# Absolute weight from amplitude errors

In a scalar, in-focus model of a lithography lens (wavelength 193 nm, aperture 0.85), a kernel $h(r)$ spreads light from each mask point. Cut it off at radius $r$ and add its weight with and without signs:

$$W(r)=\int_0^r h\,2\pi s\,ds,\qquad A(r)=\int_0^r |h|\,2\pi s\,ds .$$

For a clear mask lit on-axis, $W$ is the image amplitude, which tends to 1 as $r\to\infty$.

Since $A'=|W'|$, $A$ is the total path travelled by $W$, up and down. $W$ turns at the zeros $r_n$ of $h$, alternately above and below 1. With $d_n=|W(r_n)-1|$, adding the stretches gives

$$A(r_n)=1+2(d_1+\dots+d_{n-1})+d_n .$$

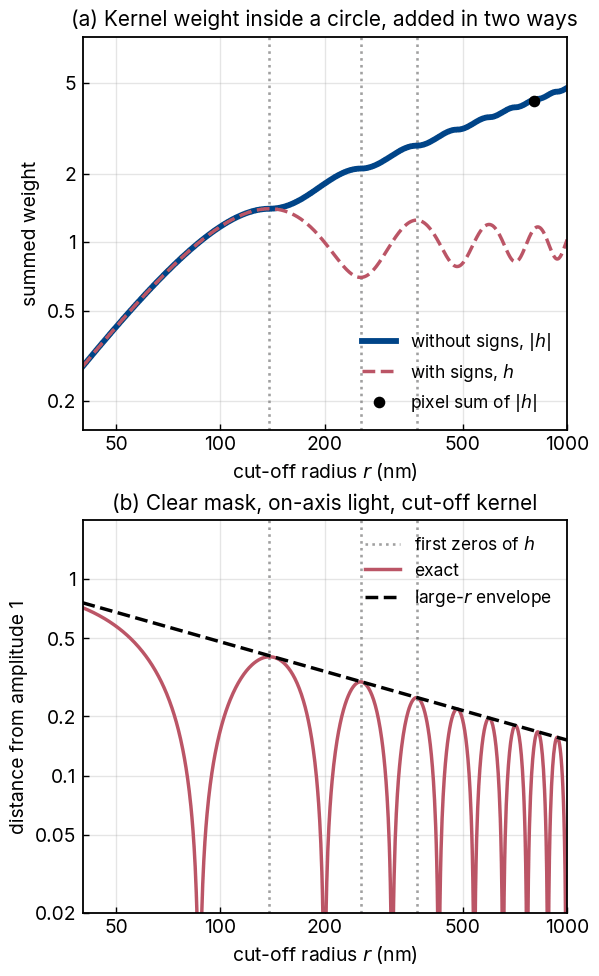

## Test at the third zero

In panel (b), the peaks on the dotted lines stand at about 0.40, 0.30 and 0.25. Hence

$$A(r_3)\approx1+2(0.40+0.30)+0.25=2.65 .$$

Compare this with the blue curve in (a) at the rightmost dotted line: 2.65 lies three tenths of the way from gridline 2 to gridline 5 on the logarithmic scale.

The dashed envelope in (b) falls as $r^{-1/2}$, and the zeros become evenly spaced. The $d_n$ therefore vanish, but their sum diverges: the amplitude settles while the absolute weight grows without limit.